\section*{Question: how do I read a separable pseudopotential back from the gap at L?}

I am working through a plane-wave exercise on a model of fcc Pb, with one atom per cell, no spin--orbit coupling and an assumed lattice constant $a=5.0$~\AA. The Hamiltonian consists of the kinetic energy, a fixed local potential $V_{\rm loc}$ with the symmetry of the crystal, and the Kleinman--Bylander term
\begin{equation}\label{eq:kb}
V_{\rm NL}=\sum_{\mathbf R}\sum_{l,m}\frac{|\delta V_l\,\phi_{lm};\mathbf R\rangle\langle\delta V_l\,\phi_{lm};\mathbf R|}{D_l},
\qquad D_l=\langle\phi_{lm}|\delta V_l|\phi_{lm}\rangle\neq0 .
\end{equation}
Here $\mathbf R$ runs over the lattice sites, $\phi_{lm}=\phi_l(r)Y_{lm}$ is a pseudo-orbital with a real radial part, and $\delta V_l(r)$ is the potential of channel $l$ minus the local atomic potential. The model has an $s$ and a $p$ channel, both of Gaussian shape,
\begin{equation}\label{eq:gauss}
\delta V_l(r)\,\phi_l(r)=C_l\,r^l e^{-r^2/2r_c^2},\qquad l=0,1,
\end{equation}
with an assumed radius $r_c=0.8$~\AA. I am not told $C_l$, $D_l$ or $V_{\rm loc}$.

The basis holds the plane waves with kinetic energy below $\frac32\varepsilon_a$, where $\varepsilon_a=\hbar^2(2\pi/a)^2/2m_e=6.016$~eV. The eigenvalues below are made for the exercise, rounded to $\Delta=0.01$~eV, and carry no symmetry labels.

\begin{center}
\begin{tabular}{lcc}
\hline
point & $\mathbf k$ in units of $2\pi/a$ & eigenvalues (eV)\\
\hline
$\Gamma$ & $(0,0,0)$ & $-1.40$\\
L & $(\frac12,\frac12,\frac12)$ & $2.10$ and $4.82$\\
Q & $(\frac34,\frac12,\frac14)$ & $3.00$ and $5.38$\\
\hline
\end{tabular}
\end{center}

For a local potential I would identify half the gap at L, $1.36$~eV, with $|V_{\rm loc}(\mathbf G)|$ for $\mathbf G=(2\pi/a)(1,1,1)$. What replaces that rule here? Can I recover $V_{\rm loc}(\mathbf G)$ and the strengths of the two channels, and how does the rounding carry through to them?

\section*{Answer}

Half the gap is the magnitude of a sum of local and non-local terms. The two levels at L cannot separate these terms, but your five levels can, with one relation left over that fixes the missing labels. Since $a$ and $r_c$ are assumed and the levels are made up, every number below belongs to the model and not to real lead.

\subsection*{1. The plane-wave matrix element}

Put an atom at the origin and normalise the plane waves over $N$ cells of volume $\Omega=a^3/4$, so that $\langle\mathbf r|\mathbf k\rangle=e^{i\mathbf k\cdot\mathbf r}/\sqrt{N\Omega}$. Write $\varepsilon(k)=\hbar^2k^2/2m_e$ and
\begin{equation}
V_G\equiv V_{\rm loc}(\mathbf G)=\frac1\Omega\int_{\rm cell}V_{\rm loc}(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r ,
\end{equation}
and let $V_0$ be the cell average of $V_{\rm loc}$. The coefficient $V_G$ is real because $V_{\rm loc}$ is even about the origin.

The expansion $e^{-i\mathbf k\cdot\mathbf r}=4\pi\sum_{lm}(-i)^lj_l(kr)Y_{lm}(\hat{\mathbf k})Y_{lm}^*(\hat{\mathbf r})$ gives the overlap of a plane wave with one projector,
\begin{equation}
\langle\mathbf k|\delta V_l\,\phi_{lm};\mathbf R\rangle
=\frac{4\pi(-i)^l}{\sqrt{N\Omega}}\,e^{-i\mathbf k\cdot\mathbf R}\,Y_{lm}(\hat{\mathbf k})\,f_l(k),
\qquad
f_l(k)=\int_0^\infty r^2j_l(kr)\,\delta V_l\,\phi_l\,dr .
\end{equation}
Insert this in \eqref{eq:kb} for two waves that differ by a reciprocal lattice vector. The site phases cancel, the sum over sites cancels $1/N$, and the addition theorem turns the sum over $m$ into $(2l+1)P_l(\cos\theta)/4\pi$, where $\theta$ is the angle between the two wave vectors:
\begin{equation}\label{eq:element}
\langle\mathbf k|V_{\rm NL}|\mathbf k'\rangle
=\frac{4\pi}{\Omega}\sum_l(2l+1)P_l(\cos\theta)\,\frac{f_l(k)f_l(k')}{D_l}.
\end{equation}
For waves of equal length each channel therefore enters through one energy,
\begin{equation}\label{eq:A}
A_l(k)=\frac{4\pi}{\Omega}\,(2l+1)\,\frac{f_l(k)^2}{D_l}.
\end{equation}

\subsection*{2. The two-wave gap}

In units of $(2\pi/a)^2$, the squared wave vectors available at $\Gamma$ begin with $0,3$. At L they begin with $\frac34,\frac34,\frac{11}4$, and at Q with $\frac78,\frac78,\frac{15}8$. Your cutoff of $\frac32$ thus keeps one wave at $\Gamma$ and the pair $\mathbf k$, $\mathbf k-\mathbf G$ at both L and Q.

The two waves of a pair have equal length, so the $2\times2$ Hamiltonian has equal diagonal elements:
\begin{equation}
H_{11}=H_{22}=\varepsilon(k)+V_0+\sum_lA_l(k),\qquad
H_{12}=H_{21}=V_G+\sum_lA_l(k)P_l(\cos\theta).
\end{equation}
Its eigenvectors are $(|\mathbf k\rangle\pm|\mathbf k-\mathbf G\rangle)/\sqrt2$, with energies
\begin{equation}\label{eq:levels}
E_\pm=\varepsilon(k)+V_0\pm V_G+\sum_lA_l(k)\,\bigl[1\pm P_l(\cos\theta)\bigr].
\end{equation}
The label $\pm$ refers to the combination of waves and does not say which level is higher.

At L the two waves are $\pm\mathbf G/2$, so $P_l(\cos\theta)=P_l(-1)=(-1)^l$. With $g=G/2$ and the abbreviation $A_l\equiv A_l(g)$,
\begin{equation}\label{eq:L}
E_{L+}=\varepsilon(g)+V_0+V_G+2\sum_{l\ \rm even}A_l,\qquad
E_{L-}=\varepsilon(g)+V_0-V_G+2\sum_{l\ \rm odd}A_l .
\end{equation}
The difference and the mean of these levels give the rule you asked for:
\begin{equation}\label{eq:gap}
E_{\rm gap}=2\left|V_{\rm loc}(\mathbf G)+\frac{4\pi}{\Omega}\sum_l(2l+1)(-1)^l\frac{f_l(G/2)^2}{D_l}\right|,
\end{equation}
\begin{equation}\label{eq:centre}
E_{\rm centre}=\varepsilon(G/2)+V_0+\frac{4\pi}{\Omega}\sum_l(2l+1)\frac{f_l(G/2)^2}{D_l}.
\end{equation}
The premises so far are one atom per cell, a two-wave basis and no spin--orbit coupling; the Gaussian shape has not been used.

Parity explains the division in \eqref{eq:L}. The $+$ state is proportional to $\cos(\mathbf G\cdot\mathbf r/2)$, which is even about every atom and hence orthogonal to all projectors of odd $l$. The $-$ state is proportional to $\sin(\mathbf G\cdot\mathbf r/2)$, which is odd about every atom and orthogonal to all projectors of even $l$. Even and odd channels act on opposite band edges.

It also follows that L alone cannot determine $V_G$. For any $\xi$, the replacement $V_G\to V_G+\xi$, $A_0\to A_0-\xi/2$, $A_1\to A_1+\xi/2$ leaves both levels unchanged.

\subsection*{3. Five equations for four unknowns}

The shape \eqref{eq:gauss} ties the other points to L. Its transform is
\begin{equation}\label{eq:f}
f_l(k)=C_l\sqrt{\frac\pi2}\;r_c^{2l+3}\,k^l\,e^{-k^2r_c^2/2},
\end{equation}
so that
\begin{equation}
A_l(k)=A_l\left(\frac kg\right)^{2l}e^{x(1-k^2/g^2)},\qquad x=g^2r_c^2=0.758.
\end{equation}
At $\Gamma$ the $p$ term vanishes and the single level is $V_0+uA_0$, with $u=e^x=2.134$. At Q we have $k^2/g^2=\frac76$ and $\cos\theta=-\frac57$. With $w=e^{-x/6}=0.8813$, the channel energies there are $wA_0$ and $\frac76wA_1$, and the $p$ brackets in \eqref{eq:levels} are $\frac27$ for the $+$ level and $\frac{12}7$ for the $-$ level.

Remove the kinetic energy by defining $y=E-\varepsilon(k)$, where $\varepsilon=4.512$~eV at L and $5.264$~eV at Q. The problem is then linear:
\begin{equation}\label{eq:system}
\mathbf y\equiv
\begin{pmatrix}y_\Gamma\\ y_{L+}\\ y_{L-}\\ y_{Q+}\\ y_{Q-}\end{pmatrix}
=\begin{pmatrix}1&0&u&0\\ 1&1&2&0\\ 1&-1&0&2\\ 1&1&2w&w/3\\ 1&-1&0&2w\end{pmatrix}
\begin{pmatrix}V_0\\ V_G\\ A_0\\ A_1\end{pmatrix}
\equiv M\mathbf p .
\end{equation}
The first column shows that a change of the energy zero is absorbed by $V_0$. In the limit $r_c\to0$, where $u=w=1$, the third column becomes the sum of the first two. The finite range of the $s$ projector is therefore what allows it to be told apart from the local potential.

The local terms drop out of the differences $d_\pm=y_{L\pm}-y_{Q\pm}$. With $\lambda=2(1-w)=0.237$ and $\rho=w/3\lambda=1.24$, the last four rows give
\begin{equation}\label{eq:inverse}
\begin{aligned}
A_1&=\frac{d_-}{\lambda}, & A_0&=\frac{d_++\rho\,d_-}{\lambda},\\
V_G&=\tfrac12(y_{L+}-y_{L-})-A_0+A_1,\qquad & V_0&=\tfrac12(y_{L+}+y_{L-})-A_0-A_1 .
\end{aligned}
\end{equation}

\subsection*{4. Which level is which}

The $\Gamma$ row has not been used, so it tests the solution. Substituting \eqref{eq:inverse} in the mismatch $\eta=y_\Gamma-V_0-uA_0$ gives
\begin{equation}\label{eq:eta}
\eta=\mathbf n\cdot\mathbf y,\qquad
\mathbf n=\bigl(1,\,-\tfrac12-\alpha,\,-\tfrac12-\beta,\,\alpha,\,\beta\bigr),
\end{equation}
where $\alpha=(u-1)/\lambda=4.78$ and $\beta=[(u-1)\rho-1]/\lambda=1.70$. Unrounded levels with the right labels obey \eqref{eq:system} and give $\eta=0$. Rounding moves each level by at most $\Delta/2$, so the right labels must satisfy
\begin{equation}
|\eta|\le\frac\Delta2\sum_i|n_i|=0.075\ \text{eV}.
\end{equation}
There are four ways to label your table:

\begin{center}
\begin{tabular}{ccc}
\hline
$+$ level at L & $+$ level at Q & $\eta$ (eV)\\
\hline
lower & lower & $0.033$\\
upper & lower & $-8.34$\\
lower & upper & $7.36$\\
upper & upper & $-1.01$\\
\hline
\end{tabular}
\end{center}

The first passes and the other three violate the bound. The cosine state is thus the lower edge at L, and the expression inside the modulus in \eqref{eq:gap} is negative. The data vector is
\begin{equation}
\mathbf y=(-1.400,\ -2.412,\ 0.308,\ -2.264,\ 0.116)\ \text{eV}.
\end{equation}

\subsection*{5. How the rounding carries through}

Take $a$ and $r_c$ as free of error, and model the five rounding errors as independent and uniform on $[-\Delta/2,\Delta/2]$. Each then has the standard deviation $\sigma=\Delta/\sqrt{12}=2.9$~meV. An estimate of the form $\mathbf b\cdot\mathbf y$ has the error $\mathbf b\cdot\delta\mathbf y$, whose variance is $\sigma^2|\mathbf b|^2$ and whose magnitude cannot exceed $\frac\Delta2\sum_i|b_i|$.

The four-level solution \eqref{eq:inverse} reads $\mathbf p=B\mathbf y$, with one row $\mathbf b$ for each parameter:
\begin{equation}
B=\frac1\lambda\begin{pmatrix}
0&\frac\lambda2-1&\frac\lambda2-\rho-1&1&\rho+1\\
0&\frac\lambda2-1&-\frac\lambda2-\rho+1&1&\rho-1\\
0&1&\rho&-1&-\rho\\
0&0&1&0&-1
\end{pmatrix}.
\end{equation}
Summing the squares along the last three rows gives
\begin{equation}\label{eq:var4}
\frac{\sigma_{A_1}^2}{\sigma^2}=\frac2{\lambda^2},\qquad
\frac{\sigma_{A_0}^2}{\sigma^2}=\frac{2(1+\rho^2)}{\lambda^2},\qquad
\frac{\sigma_{V_G}^2}{\sigma^2}=\frac12+\frac{\rho-2}{\lambda}+\frac{2[1+(\rho-1)^2]}{\lambda^2}.
\end{equation}
The factor $1/\lambda=4.21$ amplifies the rounding because the strengths are read from the change of the levels between L and Q, over which the Gaussian factor falls by just 12\%.

Now let the $\Gamma$ level take part in the fit. Since $BM$ is the identity, $M$ has rank four, and the vectors $M\mathbf p$ fill the hyperplane $\mathbf n\cdot\mathbf y=0$. The least-squares solution follows by projecting the data orthogonally onto that hyperplane and then applying $B$:
\begin{equation}\label{eq:lsq}
\hat{\mathbf p}=B\,\Pi\,\mathbf y=B\left(\mathbf y-\frac{\eta\,\mathbf n}{|\mathbf n|^2}\right),\qquad
\Pi=1-\frac{\mathbf n\mathbf n^{\mathsf T}}{|\mathbf n|^2}.
\end{equation}
Because $\Pi$ is symmetric and $\Pi^2=\Pi$, the covariance matrix of $\hat{\mathbf p}$ is $\sigma^2B\,\Pi B^{\mathsf T}$. The variance of the parameter with row $\mathbf b$ becomes
\begin{equation}\label{eq:var5}
\sigma^2\left[\,|\mathbf b|^2-\frac{(\mathbf b\cdot\mathbf n)^2}{|\mathbf n|^2}\right],
\end{equation}
which cannot exceed its four-level value. The table lists both solutions in eV with one standard deviation, and the largest error that rounding can cause in the five-level fit, computed from the rows of $B\,\Pi$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & four levels & five levels & error bound\\
\hline
$V_0$ & $-2.240\pm0.041$ & $-2.281\pm0.030$ & $0.098$\\
$V_G$ & $-0.929\pm0.017$ & $-0.954\pm0.003$ & $0.010$\\
$A_0$ & $0.378\pm0.027$ & $0.413\pm0.014$ & $0.048$\\
$A_1$ & $0.809\pm0.017$ & $0.818\pm0.016$ & $0.052$\\
\hline
\end{tabular}
\end{center}

The largest residual of the five-level fit is $2.9$~meV. This is below $\Delta/2$, so the fitted parameters reproduce all five entries of your table after rounding.

The $\Gamma$ level reduces the standard deviation of $V_G$ by a factor of $5.6$. The reason is the first of two combinations that follow from \eqref{eq:system},
\begin{equation}
y_{L+}-y_\Gamma=V_G+(2-u)A_0,\qquad
\tfrac12(y_{L+}+y_{L-})-y_\Gamma=A_1-(u-1)A_0 .
\end{equation}
For the assumed radius $2-u=-0.13$, so the error of $A_0$ enters $V_G$ with a small weight. The second combination fixes $A_1-(u-1)A_0$ without the factor $1/\lambda$, which makes the errors of the two strengths move together: their correlation coefficient is $0.98$. With this covariance included,
\begin{equation}
A_0-A_1=(-0.406\pm0.004)\ \text{eV},\qquad
A_0+A_1=(1.231\pm0.030)\ \text{eV}.
\end{equation}
The non-local part of the half-gap, $A_0-A_1$, is thus better determined than the non-local shift of the centre, $A_0+A_1$.

The plot below shows how the standard deviation of $V_G$ in the two solutions depends on the projector radius through $x=g^2r_c^2$, with the rounding held at $\Delta=0.01$~eV. The four-level error falls steadily as the radius grows, whereas the five-level error has a minimum near $u=2$, where it comes close to the $\sigma=2.9$~meV of a single level. The assumed radius, with $x=0.758$, lies near this minimum, so the large gain from the $\Gamma$ level is particular to that choice.

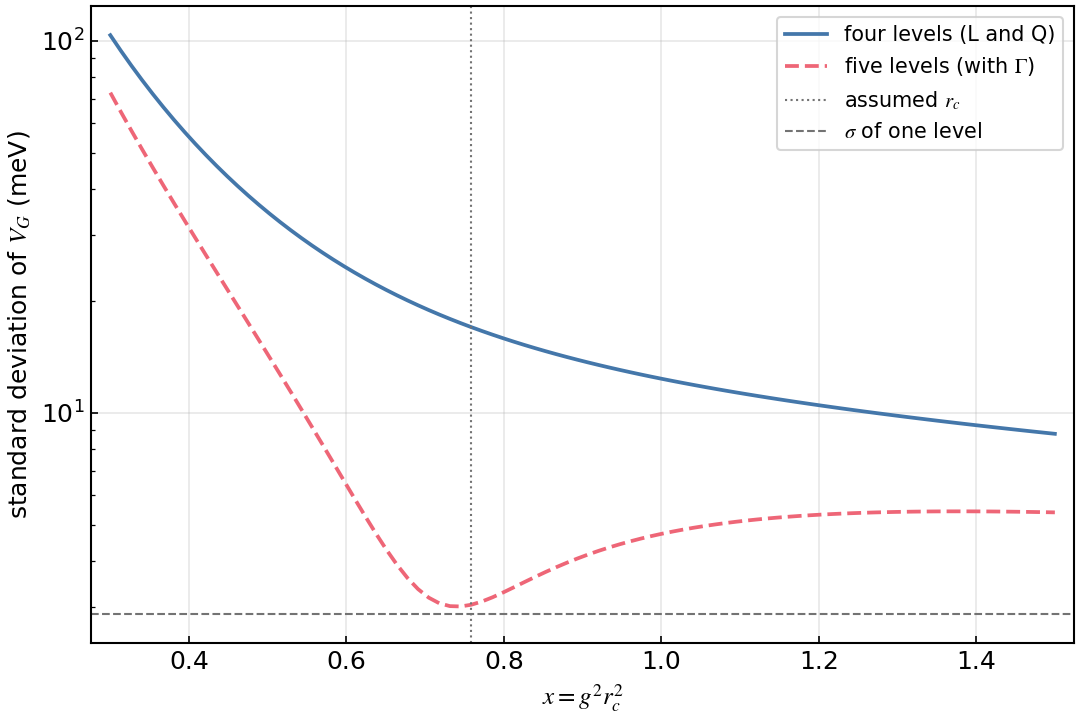

\subsection*{6. The recovered potential}

By \eqref{eq:A}, $A_l$ has the sign of $D_l$. Both fitted strengths are positive by more than their error bounds, so $D_0>0$ and $D_1>0$. The levels depend on $C_l$ and $D_l$ through $C_l^2/D_l$ and cannot separate them. They do fix the coefficient that each projector has in \eqref{eq:kb} once it is normalised to one,
\begin{equation}
h_l=\frac1{D_l}\int_0^\infty r^2(\delta V_l\,\phi_l)^2\,dr,\qquad
h_0=\frac{\sqrt\pi\,r_c^3}{4}\frac{C_0^2}{D_0},\qquad
h_1=\frac{3\sqrt\pi\,r_c^5}{8}\frac{C_1^2}{D_1}.
\end{equation}
Eliminating $C_l^2/D_l$ with \eqref{eq:A} and \eqref{eq:f} gives
\begin{equation}
A_0=\kappa h_0,\qquad A_1=2x\kappa h_1,\qquad
\kappa=\frac{8\pi^{3/2}r_c^3}{\Omega}\,e^{-x}=0.342,
\end{equation}
and hence $h_0=(1.21\pm0.04)$~eV and $h_1=(1.58\pm0.03)$~eV.

The local coefficient is $V_{\rm loc}(\mathbf G)=(-0.954\pm0.003)$~eV, so the half-gap of $1.36$~eV overestimates its magnitude. By itself it would open a gap of $1.907$~eV, with the cosine state below the sine state. The $s$ channel raises the lower edge by $2A_0=0.825$~eV and the $p$ channel raises the upper edge by $2A_1=1.636$~eV, which brings the gap to $2.72$~eV.